# Prediction: a mixed oxide bound 0.10 eV less strongly

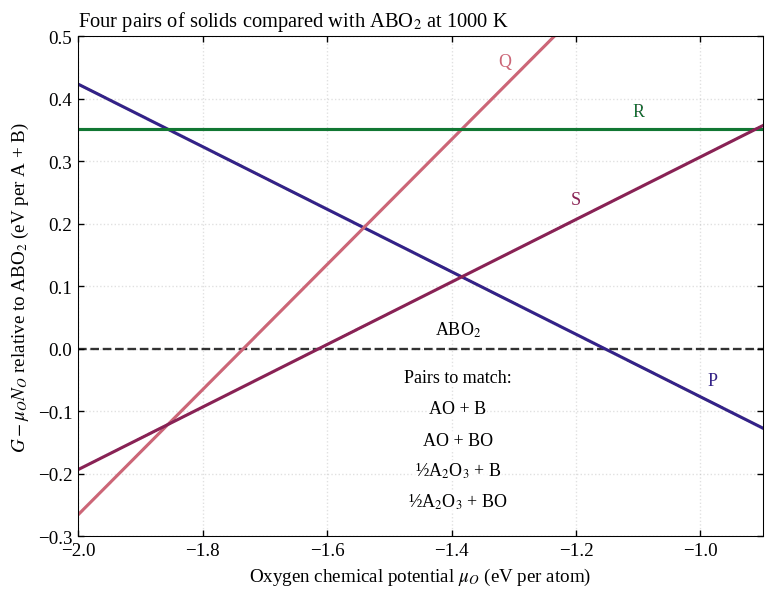

Raise the energy of ABO₂ by 0.10 eV per formula unit and leave everything else alone. The change could stand for a weaker bond or for an error in one computed energy. I predict that ABO₂ survives, but only in a sliver of its present range of oxygen chemical potential $\mu_O$.

The solids here belong to a model with round parameters, not to a particular material. They have fixed compositions, and their vibrations are those of Einstein oscillators. Each line gives $G-\mu_O N_O$ for a pair of solids minus the same quantity for ABO₂, where $G$ is the Gibbs energy and $N_O$ the number of oxygen atoms. ABO₂ is stable where all four lines lie above the dashed one.

## What moves, and how far

The slope of a line is $2-N_O$, so it counts oxygen. P falls by half an eV per eV and therefore holds 2.5 oxygen atoms: it is ½A₂O₃ + BO. S rises equally steeply, holds 1.5 and must be ½A₂O₃ + B. These two lines bound the stable range, S on the left and P on the right.

The new energy enters every difference once, so all four lines should drop by 0.10 eV with their slopes unchanged. On a slope of one half, that drop moves a zero crossing by 0.20 eV. The crossing of S goes right and that of P goes left, and the range loses 0.40 eV of width. Measure the present width along the dashed line: about 0.06 eV should remain.

For the gas, $\Delta\ln p=2\,\Delta\mu_O/kT$, with $kT=0.086$ eV at 1000 K. The remaining range then spans a factor of only $e^{0.12/0.086}\approx4$ in O₂ pressure, where it now spans more than four orders of magnitude.

## Where the range closes

Find the point where P and S cross. Its height above the dashed line is the largest rise in energy that ABO₂ can bear, and it exceeds 0.10 eV only slightly. With any larger rise, ABO₂ should vanish from the equilibrium sequence at every $\mu_O$. Beside A₂O₃, B would then oxidize directly to BO, at the $\mu_O$ of that crossing. This position should stay fixed throughout, because the energy of ABO₂ cancels between P and S.

R would give no warning. It is flat because AO + BO holds as much oxygen as ABO₂, and after the change it should still lie near 0.25 eV. A stability test that used only this oxygen-conserving reaction would report a comfortable margin for a compound about to disappear. The margin that counts is set by two pairs that differ from ABO₂ in oxygen content, one poorer and one richer.